HIGH-FREQUENCY IMPEDANCE OF A DISTRIBUTED CONTACT

Conventions. Voltages and currents are real parts of complex amplitudes times exp(iωt), so a capacitor has a negative phase. Every square root is the one with positive real part. The contact has width W and length d. Current enters under its leading edge at x = 0, and the far edge is at x = d. The conducting sheet has sheet resistance Rs, and the interface has contact resistivity ρ and capacitance per area c. All three are uniform and independent of frequency and voltage. The metal is an equipotential, the sheet exchanges current with the metal alone, and magnetic induction is left out.

PROBLEM 1. Find the equations for the sheet voltage V(x), measured from the metal, and the sheet current I(x), counted positive towards larger x.

Solution.

Lecturer: Start with a strip of interface of length dx. What connects the sheet to the metal there?

Student: A resistor and a capacitor. But why in parallel? The current has to get through the same interface either way.

Lecturer: Both feel the same voltage V(x), and their currents add. Conduction carries V/ρ per area and displacement carries iωcV per area. The admittance per area is therefore

y = 1/ρ + iωc = (1 + iu)/ρ, with u = ωρc.

Here u is a pure number, the product of ω, ρ and c. The strip has area W dx, so the sheet loses the current W y V dx. Along the sheet, the resistance of the strip is Rs dx/W. Hence

dV/dx = −(Rs/W) I,
dI/dx = −W y V.

Student: Two unknown functions. Can I get rid of one?

Lecturer: Differentiate the first equation and insert the second:

d²V/dx² = Rs y V = γ²V, with γ = √(Rs y).

With the transfer length L = √(ρ/Rs), this becomes γ = √(1 + iu)/L. At ω = 0 it reduces to γ = 1/L.

PROBLEM 2. Solve the equations and find the input impedance Z = V(0)/I(0).

Solution.

Student: A second-order equation needs two conditions. I know the current at the leading edge. What is the other one?

Lecturer: No current leaves the sheet beyond the far edge, so I(d) = 0. Measure distance from that edge and write

V(x) = A cosh[γ(d − x)] + B sinh[γ(d − x)].

The first line equation gives I = −(W/Rs) dV/dx, so

I(x) = (Wγ/Rs) {A sinh[γ(d − x)] + B cosh[γ(d − x)]}.

At x = d the bracket equals B. The far-edge condition therefore sets B = 0.

Student: And A?

Lecturer: It is fixed by the drive, and it cancels in the ratio:

Z = V(0)/I(0) = [Rs/(Wγ)] coth(γd).

Now insert γ. Since Rs L = √(Rs ρ), the prefactor is √(Rs ρ)/[W√(1 + iu)], and

Z = (1/W) √(Rs ρ/(1 + iωρc)) · coth[d √(Rs(1 + iωρc)/ρ)].

Student: You moved a complex number in and out of a square root. Is the sign safe?

Lecturer: Yes. The number 1 + iu has positive real part, so its phase lies between −π/2 and π/2. The root halves that phase, and the reciprocal reverses it. Both operations stay in the right half-plane, so they can be done in either order.

PROBLEM 3. Find the impedance of an electrically short contact, |γ|d ≪ 1, and the condition under which its phase approaches −π/2.

Solution.

Student: Here is my objection to all this machinery. The interface is one resistor beside one capacitor. Why not multiply y by the area and stop?

Lecturer: Let the formula answer. For small z,

cosh z = 1 + z²/2 + …, sinh z = z(1 + z²/6 + …),

so coth z = 1/z + z/3 + … . With z = γd and γ² = Rs y,

Z = 1/(W d y) + Rs d/(3W) + … .

The first term is your lumped interface. The second is a series resistance from the sheet under the contact.

Student: So my term has phase −arctan u, and it goes to −π/2 at high frequency.

Lecturer: That term does. For the whole impedance to follow it, two conditions must hold together. You need u ≫ 1 for the capacitor to dominate the interface, and |γ|d ≪ 1 for the expansion. Since

|γ|d = (d/L)(1 + u²)^(1/4),

the second condition at large u reads (d/L)√u ≪ 1. Together they leave the window

1 ≪ u ≪ (L/d)².

Student: Does the sheet term spoil the phase inside that window?

Lecturer: Compare magnitudes. The ratio of the second term to the first is |γ|²d²/3, which is small there. So the phase is near −π/2 inside the window, and the window requires d ≪ L. For any fixed d, raising ω eventually takes the contact out of it.

PROBLEM 4. Show that a contact that is electrically long at ω = 0 stays long at every frequency, and find its magnitude and phase.

Solution.

Student: "Long" worries me. The argument of coth is complex. Couldn't it oscillate instead of settling at 1?

Lecturer: Split the root into real and imaginary parts, √(1 + iu) = p + ir. Squaring gives p² − r² = 1 and 2pr = u. The squared modulus gives p² + r² = √(1 + u²). Therefore

p = √{[√(1 + u²) + 1]/2}, r = √{[√(1 + u²) − 1]/2}.

The real part of γd is pd/L. Next, use the identity

coth z − 1 = 2/[exp(2z) − 1].

Because |exp(2z) − 1| ≥ exp(2 Re z) − 1 for Re z > 0,

|coth(γd) − 1| ≤ 2/[exp(2pd/L) − 1].

The imaginary part cannot raise the deviation above this bound.

Student: And the frequency dependence?

Lecturer: It sits in p, which equals 1 at u = 0 and grows with u. The bound is largest at zero frequency and falls from there. For d = 3L it is 0.497 percent at ω = 0 and smaller at every higher frequency.

Student: Then a contact that is short at zero frequency could become long later?

Lecturer: Yes. For c > 0, p grows without limit as ω rises, so the bound tends to zero for every fixed d > 0. In the long limit coth is replaced by 1:

Z∞ = √(Rs ρ)/[W√(1 + iu)],
|Z∞| = √(Rs ρ)/[W(1 + u²)^(1/4)],
phase of Z∞ = −(1/2) arctan u.

PROBLEM 5. Find the limit of Z∞ for u ≫ 1, and determine how large u must be for the phase to lie within an angle δ of its limit.

Solution.

Lecturer: As u grows, arctan u tends to π/2 and (1 + u²)^(1/4) approaches √u. Thus

phase → −π/4, which is −45 degrees,
|Z∞| → (1/W) √(Rs ρ/u) = (1/W) √(Rs/(ωc)).

The magnitude falls as ω^(−1/2), and ρ has dropped out.

Student: I still don't like it. At high frequency the interface is a capacitor. Where did the other half of its phase go?

Lecturer: Into the length over which the current transfers. Rewrite the long limit as

Z∞ = 1/[W y (1/γ)].

This is the interface admittance taken over a complex length 1/γ instead of d. The phase of y tends to π/2. The phase of 1/γ tends to −π/4, because γ contains the square root of y. Their product has phase π/4, and the impedance has the opposite phase.

Student: Does the same argument give the power law?

Lecturer: It does. |y| grows as ω and |1/γ| falls as ω^(−1/2). The admittance grows as ω^(1/2), so the impedance falls as ω^(−1/2).

Student: "Much larger than one" is vague. Give me a number.

Lecturer: For positive u, the gap between the phase and its limit is

π/4 − (1/2) arctan u = (1/2) arctan(1/u).

Demanding that this be at most δ, with 0 < δ < π/4, gives u ≥ 1/tan(2δ). For δ of 1 degree, u must be at least 28.6.

Student: Is the magnitude equally slow to reach its law?

Lecturer: Take its slope on logarithmic axes:

d ln|Z∞|/d ln ω = −(1/2) u²/(1 + u²).

It differs from −1/2 by 1/[2(1 + u²)], which falls as 1/u². The phase gap falls as 1/u. The slope therefore converges faster. At u = 1 the slope is −1/4 and the phase is −π/8.

PROBLEM 6. A top contact on 2H MoS₂ is driven at 5 GHz. It has W = 10 µm and d = 1 µm. Find its impedance in a model where the conducting sheet lies an assumed 3 layer spacings below the metal. Take an assumed contact resistivity of 10⁻⁴ Ω cm² and an assumed sheet resistance of 20000 Ω per square.

Solution.

Student: You gave me no interface capacitance.

Lecturer: Build it from the crystal. The lattice constant along the hexagonal axis is 12.294 Å (compiled value, arXiv:1605.07067). The 2H cell holds two layers, so one layer spacing is half of that. The distance from metal to sheet is

t = 3 × (lattice constant)/2 = 1.84 nm.

The static dielectric constant along the same axis is 6.28 (compiled value, Pike 2018). The model fills the gap with this bulk constant and uses it at the drive frequency:

c = ε ε₀/t = 3.02 µF/cm².

Student: So the capacitance rests on an assumed distance as well.

Lecturer: Yes, and the impedance we get belongs to this model contact. First compute the two pure numbers that control it:

u = ωρc = 9.47,
L = √(ρ/Rs) = 0.707 µm, so d/L = 1.41.

Student: With that d/L, I wouldn't call the contact long.

Lecturer: At zero frequency coth(d/L) is 1.13, so the resistance is visibly above its long-contact value. At the drive frequency the real part of γd has risen to 3.24. The bound from Problem 4 now limits the deviation of coth from 1 to 0.30 percent. The contact has become electrically long.

Student: Then I may use the simple formula?

Lecturer: You may, within that bound. Let us keep the full expression for the result:

Z = (342 − i 307) Ω,
|Z| = 459 Ω,
phase = −41.9 degrees.

At zero frequency the same contact has Z = 1590 Ω.

Student: What would my lumped interface have given?

Lecturer: 1/(W d y) has magnitude 105 Ω and phase −84.0 degrees. The distributed contact has the larger magnitude and a phase closer to zero.

Student: One more attack. You let the current cross the gap vertically. Is that consistent with the answer?

Lecturer: Compare two lengths. The sheet voltage varies over 1/|γ| = 229 nm, while the gap is 1.84 nm. Their ratio is 124, so the lateral variation is slow on the scale of the gap, as the vertical-current premise requires.

Student: And the limiting phase? We are 3.1 degrees away from it.

Lecturer: By Problem 5, the long-contact phase comes within 1 degree of the limit at u = 28.6. For this model that means a frequency of 15.1 GHz.

Student: If I double the drive frequency, does the magnitude already follow the power law?

Lecturer: The full formula multiplies |Z| by 0.7065. The law ω^(−1/2) multiplies it by 0.7071. The two factors agree within 1 percent, although the phase at the original drive frequency is still more than 1 degree from its limit.

The drive frequency is varied in the plot, which shows the phase of Z for three contact lengths d and for the long limit Z∞, with ρ = 10⁻⁴ Ω cm², Rs = 20000 Ω per square and c = 3.02 µF/cm² held fixed. The two shorter contacts first approach the capacitor's phase of −π/2 and then turn back towards −π/4. The longest one joins the long-limit curve without such a detour.

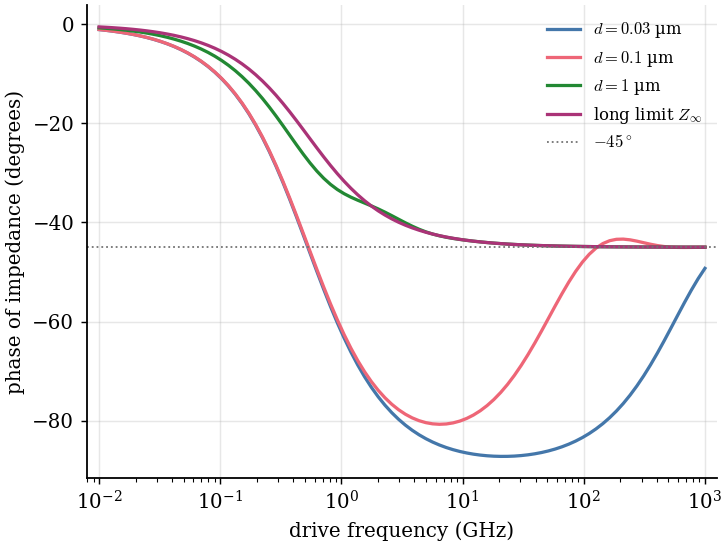

